Dear colleague,

The flare at the centre of a square Kirk pad of half-side $a$ equals the flare at the centre of a circular pad of radius $a$, multiplied by a factor that does not depend on $a$. For a scattering kernel with the tail $K/r^p$, $p>2$, and an opaque pad in an unbounded bright field, the relation is
\begin{equation}
F_{\rm sq}=C(p)\,F_{\rm disc},\qquad
C(p)=\frac{4}{\pi}\int_0^{\pi/4}\cos^{p-2}t\,dt .
\label{eq:result}
\end{equation}
I derive it first by adding up the stray light along rays from the centre, and then by decomposing the kernel into Gaussians. After that I set out what each route assumes and apply the result to your 10~$\mu$m pads.

\subsection*{Premises and conventions}

All lengths are measured in the wafer plane, and I make three premises.

First, stray light adds in intensity, and its distribution is described by a non-negative kernel $P(r)$ that depends on the distance $r$ between two image points and not on their position or direction. If $I_0$ is the image without flare, the image with flare is
\begin{equation}
I(\mathbf{x})=(1-\sigma)\,I_0(\mathbf{x})
+\int P(|\mathbf{x}-\mathbf{x}'|)\,I_0(\mathbf{x}')\,d^2x' .
\label{eq:image}
\end{equation}
Here $\sigma<1$ is the integral of $P$ over the plane, that is, the scattered fraction of the light. An unbounded clear field, $I_0=1$, gives $I=1$, and this is my unit of intensity.

Second, $I_0$ is zero on the pad and one everywhere outside it. The pad is thus opaque, its edge is a step, and the bright surroundings extend to infinity.

Third, the kernel is a power law beyond some radius $r_0$ that does not exceed $a$:
\begin{equation}
P(r)=\frac{K}{r^p}\quad\mbox{for } r\ge r_0,\qquad r_0\le a,\quad p>2,\quad K>0 .
\label{eq:kernel}
\end{equation}
Since $P$ is an inverse area, $K$ has the dimension of a length to the power $p-2$.

By the flare $F$ of the Kirk test I mean the intensity at the centre of the pad. If your resist clears wherever the local dose reaches a fixed threshold, and the clear field needs the exposure $E_0$ while the pad centre needs $E_c$, then $E_cF=E_0$, and you obtain $F$ as $E_0/E_c$. With the origin at the centre, the first term of \eqref{eq:image} vanishes and leaves
\begin{equation}
F=\int_{\rm outside}P(r)\,d^2x ,
\label{eq:flare}
\end{equation}
where the integral covers the plane outside the pad. The disc is the region $r<a$, and the square is the region $|x|<a$, $|y|<a$, so the disc is inscribed in the square. For either pad every bright point has $r\ge a\ge r_0$, and \eqref{eq:kernel} holds throughout the region of integration.

\subsection*{First derivation: summing along rays}

Define the tail of the kernel as the fraction of the light that is scattered farther than a distance $R$. For $R\ge r_0$,
\begin{equation}
T(R)=2\pi\int_R^\infty P(r)\,r\,dr
=2\pi K\int_R^\infty r^{1-p}\,dr
=\frac{2\pi K}{p-2}\,R^{2-p}.
\label{eq:tail}
\end{equation}
The upper limit contributes nothing because $p>2$.

Now follow a ray from the centre at the polar angle $t$, measured from the $x$ axis. It is dark up to the distance $R(t)$ at which it crosses the edge of the pad, and bright from there on. A thin wedge of opening $dt$ about this ray contributes the fraction $dt/2\pi$ of the tail beyond $R(t)$. In polar coordinates \eqref{eq:flare} therefore reads
\begin{equation}
F=\int_0^{2\pi}dt\int_{R(t)}^\infty P(r)\,r\,dr
=\frac{1}{2\pi}\int_0^{2\pi}T\bigl(R(t)\bigr)\,dt .
\label{eq:rays}
\end{equation}
The flare is the angular average of the tail, evaluated at the edge. For the disc, $R(t)=a$ in every direction, so that
\begin{equation}
F_{\rm disc}=T(a)=\frac{2\pi K}{p-2}\,a^{2-p}.
\label{eq:disc}
\end{equation}

The two axes and the two diagonals cut the outside of the square into eight sectors. Reflections in these lines map the sectors onto one another and preserve $r$, so all eight contribute equally. In the sector $0\le t\le\pi/4$ the edge is the line $x=a$, and the ray meets it at
\begin{equation}
R(t)=\frac{a}{\cos t}.
\end{equation}
This distance grows from $a$ at the middle of the side to $\sqrt2\,a$ at the corner. By \eqref{eq:tail}, the tail at the edge is
\begin{equation}
T\!\left(\frac{a}{\cos t}\right)=T(a)\,\cos^{p-2}t .
\label{eq:scale}
\end{equation}
Inserting this in \eqref{eq:rays} and counting the eight sectors gives
\begin{equation}
F_{\rm sq}=\frac{8}{2\pi}\,T(a)\int_0^{\pi/4}\cos^{p-2}t\,dt
=\frac{8K\,a^{2-p}}{p-2}\int_0^{\pi/4}\cos^{p-2}t\,dt .
\label{eq:square}
\end{equation}
On division by \eqref{eq:disc}, both $K$ and $a$ cancel, and \eqref{eq:result} follows. This route shows $C(p)$ to be the mean of $\cos^{p-2}t$ over one sector.

\subsection*{Second derivation: a superposition of Gaussians}

I start again from \eqref{eq:flare} and use no result of the first route. A Gaussian in $r$ is a product of a function of $x$ and a function of $y$, so its integral over a square factorises. To bring the power law into this form, substitute $z=sr^2$ in Euler's integral $\Gamma(p/2)=\int_0^\infty z^{p/2-1}e^{-z}\,dz$. For $r>0$ this gives
\begin{equation}
\frac{1}{r^p}=\frac{1}{\Gamma(p/2)}\int_0^\infty s^{p/2-1}\,e^{-sr^2}\,ds ,
\label{eq:euler}
\end{equation}
a sum of Gaussians of width $s^{-1/2}$ with positive weights. Because the integrand is non-negative, Tonelli's theorem allows the integrals over $s$ and over the plane to be exchanged:
\begin{equation}
F=\frac{K}{\Gamma(p/2)}\int_0^\infty s^{p/2-1}\,W(s)\,ds,\qquad
W(s)=\int_{\rm outside}e^{-sr^2}\,d^2x .
\label{eq:mix}
\end{equation}

For the square, I take the integral of the Gaussian over the whole plane, which is $\pi/s$, and subtract the integral over the pad. Both are finite for each $s>0$. With the error function $\operatorname{erf}u=(2/\sqrt\pi)\int_0^u e^{-z^2}dz$, the result is
\begin{equation}
W_{\rm sq}(s)=\frac{\pi}{s}-\left(\int_{-a}^{a}e^{-sx^2}dx\right)^{2}
=\frac{\pi}{s}\left[1-\operatorname{erf}^2(a\sqrt s)\right].
\label{eq:wsq}
\end{equation}
For the disc, the area element is $\pi\,d(r^2)$, and
\begin{equation}
W_{\rm disc}(s)=\pi\int_{a^2}^\infty e^{-sr^2}\,d(r^2)=\frac{\pi}{s}\,e^{-sa^2}.
\label{eq:wdisc}
\end{equation}
Put these in \eqref{eq:mix} and change to the pure number $u=a\sqrt s$, for which $s^{p/2-2}\,ds=2a^{2-p}u^{p-3}\,du$. The two flares become $F_{\rm sq}=AJ_{\rm sq}$ and $F_{\rm disc}=AJ_{\rm disc}$, with the common prefactor $A=2\pi K a^{2-p}/\Gamma(p/2)$ and
\begin{equation}
J_{\rm sq}=\int_0^\infty u^{p-3}\left(1-\operatorname{erf}^2u\right)du,\qquad
J_{\rm disc}=\int_0^\infty u^{p-3}e^{-u^2}\,du .
\label{eq:J}
\end{equation}
Their ratio is already seen to be independent of $K$ and $a$. Both integrals can be reduced with the Gaussian moment
\begin{equation}
\int_0^\infty u^{n-1}e^{-bu^2}\,du=\frac{\Gamma(n/2)}{2\,b^{n/2}},\qquad n>0,\quad b>0,
\label{eq:moment}
\end{equation}
which is Euler's integral with $z=bu^2$. For the disc, take $n=p-2$ and $b=1$, and use the recurrence $\Gamma(p/2)=(p/2-1)\,\Gamma(p/2-1)$:
\begin{equation}
J_{\rm disc}=\tfrac12\,\Gamma(p/2-1)=\frac{\Gamma(p/2)}{p-2}.
\label{eq:Jdisc}
\end{equation}

For the square, integrate by parts. The boundary term is $u^{p-2}(1-\operatorname{erf}^2u)/(p-2)$, which vanishes at $u=0$ because $p>2$. It also vanishes at infinity: the outside of the square lies within the outside of the disc, so \eqref{eq:wsq} and \eqref{eq:wdisc} imply $0\le1-\operatorname{erf}^2u\le e^{-u^2}$. The derivative of $1-\operatorname{erf}^2u$ is $-(4/\sqrt\pi)\,e^{-u^2}\operatorname{erf}u$, and hence
\begin{equation}
J_{\rm sq}=\frac{4}{\sqrt\pi\,(p-2)}\int_0^\infty u^{p-2}e^{-u^2}\operatorname{erf}u\,du .
\end{equation}
In the definition of the error function, put $z=uv$ to obtain fixed limits:
\begin{equation}
\operatorname{erf}u=\frac{2u}{\sqrt\pi}\int_0^1e^{-u^2v^2}\,dv .
\end{equation}
The integrand is again non-negative, so I may do the $u$ integral first. It is the moment \eqref{eq:moment} with $n=p$ and $b=1+v^2$:
\begin{equation}
J_{\rm sq}=\frac{8}{\pi(p-2)}\int_0^1dv\int_0^\infty u^{p-1}e^{-(1+v^2)u^2}\,du
=\frac{4\,\Gamma(p/2)}{\pi(p-2)}\int_0^1\frac{dv}{(1+v^2)^{p/2}} .
\end{equation}
Division by \eqref{eq:Jdisc} removes the gamma function and leaves
\begin{equation}
\frac{F_{\rm sq}}{F_{\rm disc}}=\frac{4}{\pi}\int_0^1\frac{dv}{(1+v^2)^{p/2}} .
\label{eq:vform}
\end{equation}
Finally set $v=\tan t$. Then $1+v^2=1/\cos^2t$ and $dv=dt/\cos^2t$, the integrand becomes $\cos^{p-2}t$, and the upper limit becomes $\pi/4$. This is \eqref{eq:result} again. The two routes also agree on each flare separately, since $AJ_{\rm disc}$ reproduces \eqref{eq:disc} and $AJ_{\rm sq}$ reproduces \eqref{eq:square}.

\subsection*{What each route assumes}

Both routes rest on the three premises, and neither uses the form of the kernel inside $r_0$. Both need $p>2$, but the condition enters at different places. In the first it makes the radial integral \eqref{eq:tail} converge at large $r$. In the second it makes the integrals \eqref{eq:J} converge at small $u$, which corresponds to the widest Gaussians. In either form it says that the light arriving from distant parts of the bright field has a finite sum.

The ray route assumes an isotropic kernel and a pad whose edge is crossed once by each ray from the point of observation. With these, \eqref{eq:rays} holds for any non-negative integrable kernel, with $T$ defined by the first integral in \eqref{eq:tail}. The symmetry of the square reduces the average to one sector. The power law is needed for \eqref{eq:scale}, where the size of the pad separates from the angle.

This route also lets you drop the unbounded field. Let the bright region end on a circle of radius $L\ge\sqrt2\,a$, concentric with the pad. Every ray then loses the same tail $T(L)$. Keeping the same unit of intensity and writing $\epsilon=(a/L)^{p-2}$, I find
\begin{equation}
F_{\rm sq}^{(L)}=T(a)\,(C-\epsilon),\qquad
F_{\rm disc}^{(L)}=T(a)\,(1-\epsilon),\qquad
C_L=\frac{C-\epsilon}{1-\epsilon},
\label{eq:finite}
\end{equation}
where $C_L$ is the ratio of the two flares. It tends to $C$ as $L$ grows without bound.

The Gaussian route assumes that, over the bright region, the kernel is a superposition of Gaussians. I used the positivity of the weights to exchange the integrals, and their power-law form to take $a$ out of the integral over $s$. Of the square it assumes that it is a product of an interval in $x$ and an interval in $y$. The factorisation needs no symmetry about the point of observation, so it holds off centre as well. At the point $(\xi a,\eta a)$ inside the square, at least $r_0$ from every edge, the same steps give
\begin{equation}
F(\xi,\eta)=A\int_0^\infty u^{p-3}\left[1-g(u,\xi)\,g(u,\eta)\right]du ,
\label{eq:off}
\end{equation}
with
\begin{equation}
g(u,\xi)=\tfrac12\left[\operatorname{erf}\bigl(u(1-\xi)\bigr)+\operatorname{erf}\bigl(u(1+\xi)\bigr)\right].
\end{equation}
The function $g$ is positive and even in $\xi$. Its derivative,
\begin{equation}
\frac{\partial g}{\partial\xi}=\frac{u}{\sqrt\pi}\left[e^{-u^2(1+\xi)^2}-e^{-u^2(1-\xi)^2}\right],
\end{equation}
is negative for $\xi>0$. Among the points covered by \eqref{eq:off}, the centre is therefore the darkest, and it is the last of them to clear in a threshold resist.

A single Gaussian kernel, proportional to $e^{-sr^2}$, can be treated by both routes, and it shows what the power law contributes. Its square-to-disc ratio follows from \eqref{eq:wsq} and \eqref{eq:wdisc}, and also from \eqref{eq:rays} with a tail proportional to $e^{-sR^2}$:
\begin{equation}
\frac{W_{\rm sq}}{W_{\rm disc}}=e^{u^2}\left(1-\operatorname{erf}^2u\right)
=\frac{4}{\pi}\int_0^{\pi/4}e^{-u^2\tan^2t}\,dt .
\end{equation}
This ratio falls from one towards zero as $u=a\sqrt s$ increases. The geometry of the square thus does not by itself give a conversion factor independent of size; in \eqref{eq:result} that property comes from the power law.

\subsection*{The factor and your pads}

Since $\cos t<1$ for $0<t\le\pi/4$, the factor $C(p)$ is less than one and decreases with $p$, and it tends to one as $p$ approaches 2. For $p=3$ and $p=4$ the integral is elementary:
\begin{equation}
C(3)=\frac{2\sqrt2}{\pi}=0.900,\qquad
C(4)=\frac12+\frac1\pi=0.818.
\end{equation}
A lower bound follows from Jensen's inequality. The quantity $\cos^{p-2}t$ is a strictly convex function of $1/\cos^2t$, namely its power $-(p-2)/2$, and the mean of $1/\cos^2t$ over the sector is $4/\pi$. Therefore
\begin{equation}
B(p)<C(p)<1,\qquad B(p)=\left(\frac{\pi}{4}\right)^{(p-2)/2}.
\label{eq:bounds}
\end{equation}
By \eqref{eq:tail}, $B(p)\,T(a)$ is the flare of a disc of radius $2a/\sqrt\pi$, which has the same area as the square. The square thus receives more flare than the disc of equal area and less than the inscribed disc. Solving $T(a_{\rm eq})=F_{\rm sq}$ for the radius of the disc with the same flare, and \eqref{eq:square} for the strength of the kernel, gives
\begin{equation}
a_{\rm eq}=a\,C^{-1/(p-2)},\qquad
K=\frac{(p-2)\,a^{p-2}\,F_{\rm sq}}{2\pi\,C}.
\label{eq:invert}
\end{equation}

For your 248~nm stepper I take $p=2.5$ and pads of side 10~$\mu$m, so that $a=5.0$~$\mu$m. With $I_0$ fixed as a step, the wavelength acts through the kernel and does not appear separately in the conversion. Numerical integration of \eqref{eq:result} gives $C=0.9477$, against the lower bound $B=0.9414$. Your square is equivalent to a disc of radius 5.57~$\mu$m, while the disc of equal area has a radius of 5.64~$\mu$m.

The gap between $C(p)$ and its lower bound $B(p)$ is narrow at your $p=2.5$ and widens as the tail steepens. The figure shows the two against $p$: they are the flares of the square and of the disc of equal area, each divided by that of the inscribed disc, and neither depends on $K$ or $a$. Both fall from one as $p$ rises above 2, and over the whole range shown the square stays closer to the disc of equal area than to the inscribed disc.

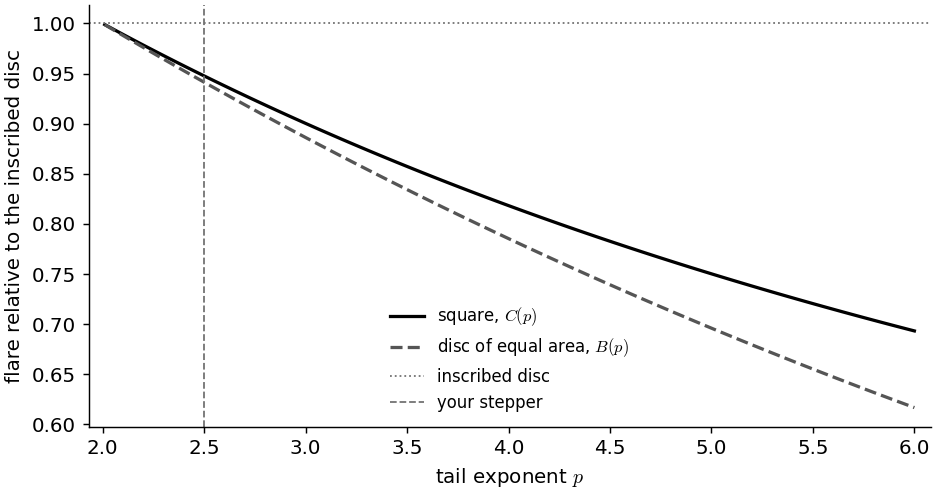

As a model example, assume a reading of $F_{\rm sq}=2.0$\,\% and an assumed inner radius $r_0=1$~$\mu$m. The inscribed disc would then show 2.11\,\%, and \eqref{eq:invert} gives $K=0.00376$~$\mu$m$^{1/2}$. The whole power-law tail carries $T(r_0)=4.72$\,\% of the light, which is compatible with $\sigma<1$.

If you analysed the square as a disc of radius $a$, you would underestimate $K$ by 5.23\,\%. If you used the disc of equal area, you would overestimate it by 0.67\,\%. Neither choice would alter the exponent obtained from a series of pad sizes, because $C$ is independent of $a$ and the slope of $\ln F$ against $\ln a$ is $2-p$ for both shapes.

The two extensions give the effect of your measuring conditions within the same model. For an assumed bright field of radius $L=10$~mm, \eqref{eq:finite} has $\epsilon=0.0224$. The flare in the square is then lower than in the unbounded field by the fraction $\epsilon/C$, or 2.36\,\%, and the conversion factor becomes $C_L=0.9465$. In the unbounded field, for a reading taken an assumed 1~$\mu$m from the centre along one axis, \eqref{eq:off} gives a flare that exceeds the central value by 1.1\,\% of that value.